# Four-path form factor of a supported nanostructure

A particle on a flat substrate is lit by the incoming X-ray wave and by its reflection. It also sends radiation to the detector both directly and by way of the substrate. Two ways in and two ways out give four terms, and this page derives them with their signs.

## Premises and conventions

1. The field is a scalar $\psi(\mathbf r)$ with time factor $e^{-i\omega t}$ and vacuum wavenumber $k=\omega/c$. It obeys
$$\left[\nabla^2+k^2\varepsilon(\mathbf r)\right]\psi=0 .$$
2. The $z$ axis points out of the substrate. Without the particle, $\varepsilon=\varepsilon_0(z)$, equal to 1 for $z>0$ and to a constant $\varepsilon_s$ for $z<0$. At the flat interface $z=0$, $\psi$ and $\partial_z\psi$ are continuous.
3. The particle lies in $z\ge 0$ and adds $\chi(\mathbf r)=\chi_pS(\mathbf r)$ to $\varepsilon_0$. Here $S=1$ inside the particle and $S=0$ outside, and $\chi_p$ is a constant.
4. The scattered field is kept to first order in $\chi_p$.
5. The detector is in vacuum, at a distance $R_d\to\infty$ from the particle.

The normal wavenumbers $k_i$ and $k_f$ are both **positive**. The incoming wavevector is $(\mathbf k_{i\parallel},-k_i)$ and the outgoing one is $(\mathbf k_{f\parallel},+k_f)$. The lateral transfer is $\mathbf q_\parallel=\mathbf k_{f\parallel}-\mathbf k_{i\parallel}$. The form factor of the isolated particle is
$$F(q_z)=\int S(\mathbf r)\,e^{-i(\mathbf q_\parallel\cdot\mathbf r_\parallel+q_zz)}\,d^3r ,$$
where the common argument $\mathbf q_\parallel$ is not written out.

## Step 1: the wave that reaches the particle

Without the particle, the field for unit incoming amplitude is
$$\psi_i=e^{i\mathbf k_{i\parallel}\cdot\mathbf r_\parallel}\begin{cases}e^{-ik_iz}+r_ie^{ik_iz}, & z>0\\ t_ie^{-ik_i'z}, & z<0.\end{cases}$$
The wave equation in the substrate gives
$$k_i'=\sqrt{k_i^2-(1-\varepsilon_s)k^2}.$$
The root is positive if it is real. Otherwise it has a positive imaginary part, so that the field decays into the substrate.

Continuity of $\psi$ gives $1+r_i=t_i$. Continuity of $\partial_z\psi$ gives $k_i(1-r_i)=k_i't_i$. Eliminating $t_i$ leaves the Fresnel amplitude
$$r_i=\frac{k_i-k_i'}{k_i+k_i'} .$$
The same function of the normal wavenumber, taken at $k_f$, is called $r_f$.

## Step 2: first order in the particle

Write $\psi=\psi_i+\psi_s$. Since $\psi_i$ solves the equation without the particle,
$$\left[\nabla^2+k^2\varepsilon_0(z)\right]\psi_s=-k^2\chi\,\psi .$$
Let $G$ be the outgoing solution of $[\nabla^2+k^2\varepsilon_0]G(\mathbf r,\mathbf r')=-\delta(\mathbf r-\mathbf r')$. Then $\psi_s=k^2\int G\chi\psi\,d^3r'$. The factor $\chi$ is already of first order, so premise 4 allows $\psi$ under the integral to be replaced by $\psi_i$:
$$\psi_s(\mathbf r)=k^2\int G(\mathbf r,\mathbf r')\,\chi(\mathbf r')\,\psi_i(\mathbf r')\,d^3r' .$$
The substrate is contained in both $G$ and $\psi_i$, and its reflection is not expanded.

## Step 3: the way to the detector

The reference medium is uniform along the surface, so $G$ can be written as a lateral Fourier integral:
$$G=\frac{1}{4\pi^2}\int e^{i\boldsymbol\kappa\cdot(\mathbf r_\parallel-\mathbf r'_\parallel)}\,g(z,z')\,d^2\kappa,\qquad p=\sqrt{k^2-\kappa^2}.$$
For $z,z'>0$, $g$ obeys $(\partial_z^2+p^2)g=-\delta(z-z')$. Its solution is
$$g=\frac{i}{2p}\left[e^{ip|z-z'|}+r(p)\,e^{ip(z+z')}\right].$$
The first term has the required jump of $-1$ in $\partial_zg$ at $z=z'$. Its downward part arrives at the interface with amplitude $(i/2p)e^{ipz'}$, and the second term is the reflection of that part.

The detector lies above every source point, so $z>z'$ and
$$g=\frac{i}{2p}\,e^{ipz}\left[e^{-ipz'}+r(p)\,e^{ipz'}\right].$$

The integral over $\boldsymbol\kappa$ now contains the rapidly varying phase $\Phi=\boldsymbol\kappa\cdot\mathbf r_\parallel+pz$. It is stationary where $\mathbf r_\parallel=\boldsymbol\kappa z/p$. This means $\boldsymbol\kappa=k\mathbf r_\parallel/R_d=\mathbf k_{f\parallel}$ and $p=kz/R_d=k_f$, and there $\Phi=kR_d$. The matrix of second derivatives has the eigenvalues $-z/p$ and $-zk^2/p^3$. Both are negative, and their product is $z^2k^2/p^4$.

For $k_f>0$ and $k_f'\neq0$ the remaining factors are smooth at this point. The stationary-phase theorem then gives, to leading order in $1/R_d$,
$$\int\frac{A(\boldsymbol\kappa)}{p}\,e^{i\Phi}\,d^2\kappa\;\to\;-2\pi i\,\frac{k_f^2}{zk}\,\frac{A(\mathbf k_{f\parallel})}{k_f}\,e^{ikR_d}=-2\pi i\,A(\mathbf k_{f\parallel})\,\frac{e^{ikR_d}}{R_d},$$
where the last equality uses $k_f/z=k/R_d$. Multiplying by the prefactor $i/(8\pi^2)$ yields
$$G\to\frac{e^{ikR_d}}{4\pi R_d}\,e^{-i\mathbf k_{f\parallel}\cdot\mathbf r'_\parallel}\left[e^{-ik_fz'}+r_fe^{ik_fz'}\right].$$
The two terms in the bracket are the direct way out and the way out by reflection.

## Step 4: multiply the two brackets

Insert $G$ and $\psi_i$ into the result of Step 2 and drop the primes on the integration variable:
$$\psi_s\to\frac{k^2\chi_p}{4\pi}\,\frac{e^{ikR_d}}{R_d}\,F_{DW},$$
$$F_{DW}=\int S\,e^{-i\mathbf q_\parallel\cdot\mathbf r_\parallel}\left[e^{-ik_fz}+r_fe^{ik_fz}\right]\left[e^{-ik_iz}+r_ie^{ik_iz}\right]d^3r .$$
The product of the brackets is
$$e^{-i(k_f+k_i)z}+r_ie^{-i(k_f-k_i)z}+r_fe^{-i(-k_f+k_i)z}+r_ir_fe^{-i(-k_f-k_i)z}.$$
Each exponential has the form $e^{-iq_zz}$, so each integral is a value of $F$:

$$\boxed{F_{DW}=F(k_f+k_i)+r_iF(k_f-k_i)+r_fF(-k_f+k_i)+r_ir_fF(-k_f-k_i)}$$

The differential cross-section is $k^4|\chi_p|^2|F_{DW}|^2/(16\pi^2)$. The four amplitudes are added before squaring, so they interfere.

**Signed convention.** If the incoming wave is described by its signed component $k_{iz}=-k_i$, the four arguments become $k_f-k_{iz}$, $k_f+k_{iz}$, $-k_f-k_{iz}$ and $-k_f+k_{iz}$, in the same order. Inserting a positive $k_i$ for $k_{iz}$ in that list would exchange the direct argument with that of a reflected path.

## Two checks

- **No substrate contrast.** For $\varepsilon_s=1$ both Fresnel amplitudes vanish, and $F_{DW}=F(k_f+k_i)$. This is the first-order result for a free particle.
- **Grazing exit.** For $\varepsilon_s\ne1$ and $k_f\to0$, $r_f\to-1$. The first term then cancels the third, and the second cancels the fourth, so $F_{DW}\to0$.

## A sphere resting on the substrate

For a sphere of radius $a$ centred at the origin, integration over angles and then over radius gives
$$F_0(q)=4\pi\int_0^a x^2\,\frac{\sin qx}{qx}\,dx=4\pi\,\frac{\sin qa-qa\cos qa}{q^3}.$$
Raising the centre to $z=a$ multiplies this by a phase:
$$F(q_z)=e^{-iq_za}F_0(q),\qquad q=\sqrt{q_\parallel^2+q_z^2}.$$
$F_0$ has the same value for $q_z$ and $-q_z$, but the phase changes sign.

## Numerical illustration: platinum on sapphire

**Geometry.** A platinum sphere 3 nm across touches sapphire, and the photon energy is 11 keV. The angles to the surface are 0.0045 rad for incidence and 0.003 rad for exit, with an azimuth $\theta$ of 0.02 rad between the lateral wavevectors. From $k_i=k\sin\alpha_i$, $k_f=k\sin\alpha_f$ and
$$q_\parallel=k\sqrt{\cos^2\alpha_i+\cos^2\alpha_f-2\cos\alpha_i\cos\alpha_f\cos\theta}$$
follow $k_i$ = 0.251 nm⁻¹, $k_f$ = 0.167 nm⁻¹ and $q_\parallel$ = 1.11 nm⁻¹.

**Substrate.** The model treats all electrons of the substrate as free and without loss, which is an assumption. With electron density $n_e$,
$$\varepsilon_s=1-\frac{k_c^2}{k^2},\qquad k_c^2=\frac{n_ee^2}{\varepsilon_{\rm vac}m_ec^2},\qquad k_{i,f}'=\sqrt{k_{i,f}^2-k_c^2},$$
where $\varepsilon_{\rm vac}$ is the vacuum permittivity. The hexagonal cell has $a_s$ = 4.7589 Å and $c_s$ = 12.991 Å (compiled values, F. Lallet 2009) and volume $\sqrt3\,a_s^2c_s/2$. It is filled with an assumed 6 formula units Al₂O₃ of 50 electrons each. This gives $n_e$ = 1180 nm⁻³ and $k_c$ = 0.204 nm⁻¹.

**Fresnel amplitudes.** Here $k_i>k_c$, so $r_i$ is real and equals 0.265. On the exit side $k_f<k_c$, so $k_f'=i\sqrt{k_c^2-k_f^2}$ and
$$r_f=e^{-2i\varphi},\qquad \tan\varphi=\frac{\sqrt{k_c^2-k_f^2}}{k_f},$$
with $\varphi$ = 0.611 rad. The exit reflection has unit magnitude and changes the phase.

**The four terms.** Each is divided by the sphere volume $V=4\pi a^3/3$.

| Path | $q_z$ (nm⁻¹) | Real part | Imaginary part |
|---|---|---|---|
| direct | 0.418 | 0.579 | -0.420 |
| reflected before scattering | -0.084 | 0.196 | 0.025 |
| reflected after scattering | 0.084 | 0.165 | -0.727 |
| reflected before and after | -0.418 | 0.157 | -0.106 |
| sum $F_{DW}/V$ | | 1.097 | -1.228 |

The factor $\chi_p$ cancels when the intensity is compared with that of the direct path alone:
$$\frac{|F_{DW}|^2}{|F(k_f+k_i)|^2}=\;$$
5.30. Adding the four squared magnitudes without interference would give 2.23, so interference raises the intensity in this geometry.

The intensity relative to that of the direct path alone is plotted against the exit angle $\alpha_f$ for $k_f<k_c$, that is, below the critical angle of 0.00366 rad, with the sphere diameter of 3 nm, the photon energy of 11 keV, $\alpha_i$ = 0.0045 rad and $\theta$ = 0.02 rad held fixed. With interference it rises from nearly zero at grazing exit to a maximum shortly before the critical angle, whereas the sum without interference changes little. Interference therefore lowers the intensity at small exit angles and raises it at larger ones.

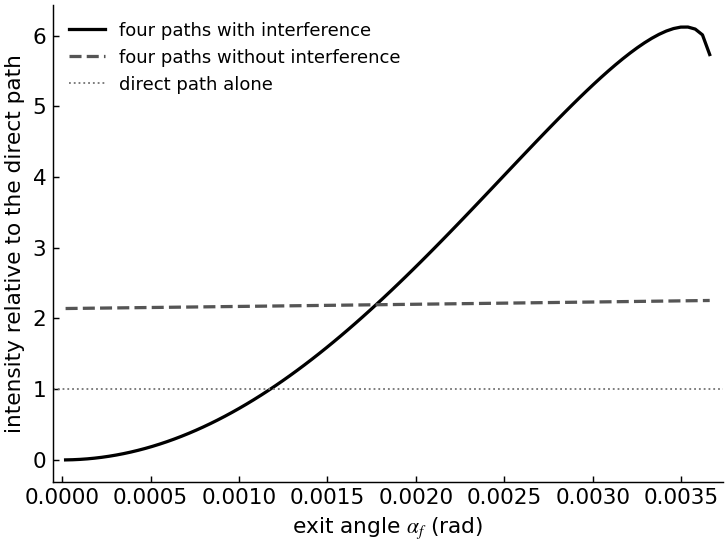

**Independent check.** With $r_f=e^{-2i\varphi}$ the exit bracket becomes a standing wave:
$$e^{-ik_fz}+r_fe^{ik_fz}=2e^{-i\varphi}\cos(k_fz-\varphi).$$
The sphere can then be integrated slice by slice. A slice at height $z$ has radius $b=\sqrt{z(2a-z)}$ and contributes $2\pi bJ_1(q_\parallel b)/q_\parallel$ times the two brackets. Numerical integration over $0<z<2a$ gives $|F_{DW}|^2/V^2$ = 2.71, and the four-term sum gives 2.71.

For this model of a platinum sphere on sapphire, the four-path intensity is **5.30 times** the direct-path intensity.